## Question

An alumina abrasive approaches a tungsten oxide film in a polishing slurry, with citrate adsorbed on both surfaces. I treat the two surfaces as held at fixed small potentials $p_1$ (abrasive) and $p_2$ (film), with the same sign but different sizes. For two parallel flat plates I find that the double-layer pressure changes sign at $\kappa h=|\ln(p_2/p_1)|$. Does the force on a spherical abrasive change sign at the same gap? If not, where is the electrostatic barrier, and how high is it?

## Answer

The sphere has to come closer than the plates. In the Derjaguin limit its force changes from repulsive to attractive on approach at

$$\kappa h^*=\ln\frac{p_1^2+p_2^2}{2p_1p_2},$$

and the double-layer energy has its maximum there. The derivation first finds the pressure between plates, then adds up the pressure over the curved gap.

### Premises and conventions

1. The liquid has a constant absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and is in equilibrium with a neutral bulk electrolyte. Potentials are measured from that bulk.
2. Potentials are small, $|z_ie\psi|\ll k_BT$ for every ion species of valence $z_i$, so the Poisson–Boltzmann equation is linearised.
3. The surface potentials $p_1$ and $p_2$ stay fixed as the gap changes. They are nonzero, unequal and of the same sign, so $p_1p_2>0$.
4. The sphere has radius $R$ and closest gap $h>0$. Each ring of its lower half acts on the film below it as a parallel plate at the local gap $H$, and $R\to\infty$ at fixed $h$ and $\kappa$. This is the Derjaguin limit.
5. A positive force or pressure is repulsive. "Barrier" means the maximum of the double-layer energy alone; no other surface force is included.

### Step 1: the potential between plates

Let $n_i$ be the bulk number density of species $i$. Boltzmann's law gives the charge density

$$\varrho=\sum_i z_ie\,n_i\,e^{-z_ie\psi/k_BT}\simeq\sum_i z_ie\,n_i-\frac{e^2\psi}{k_BT}\sum_i z_i^2n_i .$$

The first sum vanishes because the bulk is neutral. Hence

$$\varrho=-\varepsilon\kappa^2\psi,\qquad \kappa^2=\frac{e^2}{\varepsilon k_BT}\sum_i z_i^2n_i ,$$

and Poisson's equation $\varepsilon\psi''=-\varrho$ becomes $\psi''=\kappa^2\psi$.

Put the abrasive's surface element at $z=0$ and the film at $z=H$. The general solution is

$$\psi=Ae^{\kappa z}+Be^{-\kappa z}.$$

With $X=\kappa H$, the boundary conditions are $A+B=p_1$ and $Ae^{X}+Be^{-X}=p_2$. Solving them gives

$$A=\frac{p_2-p_1e^{-X}}{2\sinh X},\qquad B=\frac{p_1e^{X}-p_2}{2\sinh X}.$$

### Step 2: the pressure between plates

The liquid is at rest, so its pressure gradient balances the electric force on its charge:

$$dp=-\varrho\,d\psi=\varepsilon\kappa^2\psi\,d\psi .$$

Integrating from the bulk, where $\psi=0$ and $p=p_b$, gives $p-p_b=\varepsilon\kappa^2\psi^2/2$. This pressure pushes the surfaces apart. The field along $z$ contributes a Maxwell tension $\varepsilon\psi'^2/2$, which pulls them together. The net pressure is

$$\Pi=\frac{\varepsilon}{2}\left(\kappa^2\psi^2-\psi'^2\right).$$

It does not depend on $z$, since its derivative is $\varepsilon\psi'(\kappa^2\psi-\psi'')=0$. For an isolated surface $\psi'=\pm\kappa\psi$, so $\Pi=0$. Thus $\Pi$ is the pressure caused by the presence of the second surface.

Now factor the difference of squares:

$$\kappa\psi+\psi'=2\kappa Ae^{\kappa z},\qquad \kappa\psi-\psi'=2\kappa Be^{-\kappa z}.$$

Their product gives $\Pi=2\varepsilon\kappa^2AB$. Inserting $A$ and $B$,

$$\Pi(H)=\frac{\varepsilon\kappa^2}{2}\,\frac{2p_1p_2\cosh X-p_1^2-p_2^2}{\sinh^2X}. \tag{1}$$

The plate pressure therefore vanishes when $\cosh X=(p_1^2+p_2^2)/(2p_1p_2)$. The right side is $\tfrac12(p_2/p_1+p_1/p_2)=\cosh[\ln(p_2/p_1)]$, so the positive root is

$$\kappa h_0=\left|\ln\frac{p_2}{p_1}\right| .\tag{2}$$

This confirms your result for plates. It also has a simple meaning. Suppose $|p_2|>|p_1|$. At $H=h_0$ the coefficient $B$ vanishes and

$$\psi=p_1e^{\kappa z}=p_2e^{-\kappa(h_0-z)} .$$

This is the undisturbed double layer of the film, cut off at the plane where its potential has fallen to $p_1$. The abrasive fits into that layer without changing it, and the pressure is zero.

### Step 3: the work of bringing plates together

The work per area needed to bring the plates from infinity to a gap $h$ is $W(h)=\int_h^\infty\Pi\,dH$. With $x=\kappa h$, the two integrals are

$$\int_x^\infty\frac{\cosh X}{\sinh^2X}\,dX=\frac{1}{\sinh x},\qquad \int_x^\infty\frac{dX}{\sinh^2X}=\coth x-1=\frac{e^{-x}}{\sinh x}.$$

The last equality follows from $\cosh x-\sinh x=e^{-x}$. One factor of $\kappa$ is used up by $dH=dX/\kappa$, so

$$W(h)=\frac{\varepsilon\kappa}{2\sinh\kappa h}\left[2p_1p_2-(p_1^2+p_2^2)e^{-\kappa h}\right]. \tag{3}$$

### Step 4: from plates to the sphere

At distance $\rho$ from the axis, the local gap is

$$H=h+R-\sqrt{R^2-\rho^2}.$$

Differentiation gives $\rho\,d\rho=\sqrt{R^2-\rho^2}\,dH=[R-(H-h)]\,dH$. The pressure acts on the flat film along the axis, so the rings add up to

$$F=\int_0^R2\pi\rho\,\Pi(H)\,d\rho=2\pi R\int_h^{h+R}\left(1-\frac{H-h}{R}\right)\Pi(H)\,dH .$$

By equation (1), $\Pi$ decays as $e^{-\kappa H}$ at large $H$. The integral of $(H-h)\Pi$ is therefore finite, and its contribution to $F/(2\pi R)$ vanishes as $1/R$. The upper limit can be moved to infinity for the same reason. To leading order in $R$,

$$F(h)=2\pi R\,W(h)=\frac{\pi\varepsilon\kappa R}{\sinh\kappa h}\left[2p_1p_2-(p_1^2+p_2^2)e^{-\kappa h}\right]. \tag{4}$$

The force on the sphere is thus proportional to the *work* between plates, whereas your criterion concerns the *pressure* between plates. That is why the two positions differ.

### Step 5: the position of the barrier

The prefactor in equation (4) is positive, so the bracket sets the sign. It vanishes when

$$e^{-\kappa h^*}=\frac{2p_1p_2}{p_1^2+p_2^2}\equiv s .$$

Because $(p_1-p_2)^2>0$ and $p_1p_2>0$, we have $0<s<1$. There is exactly one positive solution:

$$\boxed{\;\kappa h^*=\ln\frac{p_1^2+p_2^2}{2p_1p_2}\;} \tag{5}$$

The bracket grows with $h$. Hence $F>0$ for $h>h^*$ and $F<0$ for $h<h^*$: an approaching abrasive is first repelled and then attracted.

Let $U(h)=\int_h^\infty F\,dh'$ be the work done against the double-layer force. Then $dU/dh=-F$, so $U$ rises with $h$ below $h^*$ and falls above it. The zero of the force is the maximum of the energy.

The premises about the potentials matter here:

- If $p_1=p_2$, the bracket is $2p_1^2(1-e^{-\kappa h})$, which is positive at every gap. There is no sign change.
- If $p_1p_2<0$, both terms of the bracket are negative. The force is attractive at every gap.

### Step 6: why the sphere comes closer than the plates

Combining equations (2) and (5) gives

$$e^{\kappa h^*}=\cosh\kappa h_0 . \tag{6}$$

Since $\cosh y<e^{y}$ for $y>0$, it follows that $h^*<h_0$.

At $h=h^*$ the sphere's tip is already inside the attractive range of the plate pressure, while rings with $H>h_0$ are repelled. The border between the two regions lies at the radius where $H=h_0$:

$$\rho_0=\sqrt{2R(h_0-h^*)-(h_0-h^*)^2}. \tag{7}$$

The sphere's force vanishes when the attraction inside this circle balances the repulsion outside it.

The difference is greatest in proportion when the potentials are nearly equal. Write $|\ln(p_2/p_1)|=\delta$. Then $\kappa h_0=\delta$, but $\kappa h^*=\ln\cosh\delta\to\delta^2/2$ as $\delta\to0$. The ratio $h^*/h_0$ tends to zero as $\delta/2$.

### Step 7: the height of the barrier

To integrate equation (4), use

$$\frac{d}{dt}\ln(1-e^{-2t})=\coth t-1=\frac{e^{-t}}{\sinh t},\qquad \frac{d}{dt}\ln\frac{1+e^{-t}}{1-e^{-t}}=-\frac1{\sinh t}.$$

Both logarithms vanish at infinity, so

$$U(h)=\pi\varepsilon R\left[(p_1^2+p_2^2)\ln(1-e^{-2\kappa h})+2p_1p_2\ln\frac{1+e^{-\kappa h}}{1-e^{-\kappa h}}\right]. \tag{8}$$

At the barrier $e^{-\kappa h^*}=s$ and $2p_1p_2=s(p_1^2+p_2^2)$. Splitting $\ln(1-s^2)$ into $\ln(1+s)+\ln(1-s)$ and collecting terms gives

$$U^*=\pi\varepsilon R\,(p_1^2+p_2^2)\left[(1+s)\ln(1+s)+(1-s)\ln(1-s)\right]. \tag{9}$$

The square bracket is zero at $s=0$ and has the derivative $\ln[(1+s)/(1-s)]>0$, so $U^*>0$.

Equations (5) and (9) separate two effects. At fixed potentials, permittivity and temperature, salt moves the barrier through $\kappa$ but leaves its height unchanged. Reducing all ion concentrations by a factor of 4 halves $\kappa$ and doubles $h^*$. Multiplying both potentials by the same factor does the reverse: $h^*$ stays where it is, while $U^*$ scales with the square of that factor.

### Numerical illustration: citrate-covered alumina and tungsten oxide

Take a model of your slurry at 298 K. Adsorbed citrate enters through the two fixed surface potentials, and the dissolved ions are represented by a 1:1 salt. All of the following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Potential of the alumina abrasive, $p_1$ | −4 mV |
| Potential of the tungsten oxide film, $p_2$ | −16 mV |
| Abrasive radius, $R$ | 100 nm |
| Salt concentration, $c$ | 10 mol/m³ |
| Relative permittivity of the liquid, $\varepsilon_r$ | 78.5 |

For a 1:1 salt, $\sum_i z_i^2n_i=2N_Ac$, so

$$\kappa=\sqrt{\frac{2e^2N_Ac}{\varepsilon_r\varepsilon_0k_BT}} .$$

The screening length is $1/\kappa=$ 3.04 nm. The larger reduced potential is $e|p_2|/k_BT=$ 0.623, which is below 1, and $\kappa R=$ 32.9. The illustration applies the linear equations and the leading Derjaguin term at these values.

Equation (5) gives $\kappa h^*=$ 0.754, and therefore

$$h^*=\frac1\kappa\ln\frac{p_1^2+p_2^2}{2p_1p_2}$$

equals **2.29 nm**. Parallel plates with the same potentials would change sign at $h_0=$ 4.22 nm. When the abrasive is at $h^*$, equation (7) puts the border between attracted and repelled rings at $\rho_0=$ 19.5 nm from the axis.

Equation (4) gives the force on either side of the barrier:

| Gap | $h$ (nm) | $F$ (pN) | Direction |
|---|---:|---:|---|
| $h^*/2$ | 1.15 | −10.9 | attractive |
| $h^*$ | 2.29 | 0 | sign change |
| $2h^*$ | 4.58 | 2.27 | repulsive |

From equation (9), the barrier height is $U^*=$ 3.33 $k_BT$. In this model, the abrasive must therefore do this much work against the double-layer force to reach a gap of 2.29 nm; from there the double-layer force pulls it toward the film.

The double-layer energy $U$ from equation (8), in units of $k_BT$, is plotted against the gap $h$ for fixed potentials of −4 mV and −16 mV, with $R=$ 100 nm, $c=$ 10 mol/m³, $\varepsilon_r=$ 78.5 and a temperature of 298 K. On approach the energy is still rising at $h_0$, where the pressure between plates changes sign; it reaches its maximum only at the smaller gap $h^*$ and then falls.

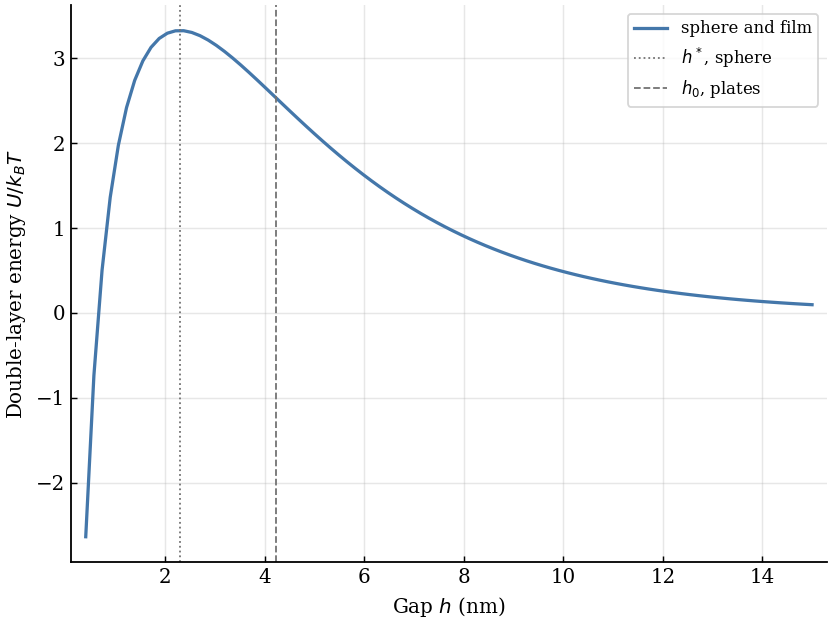

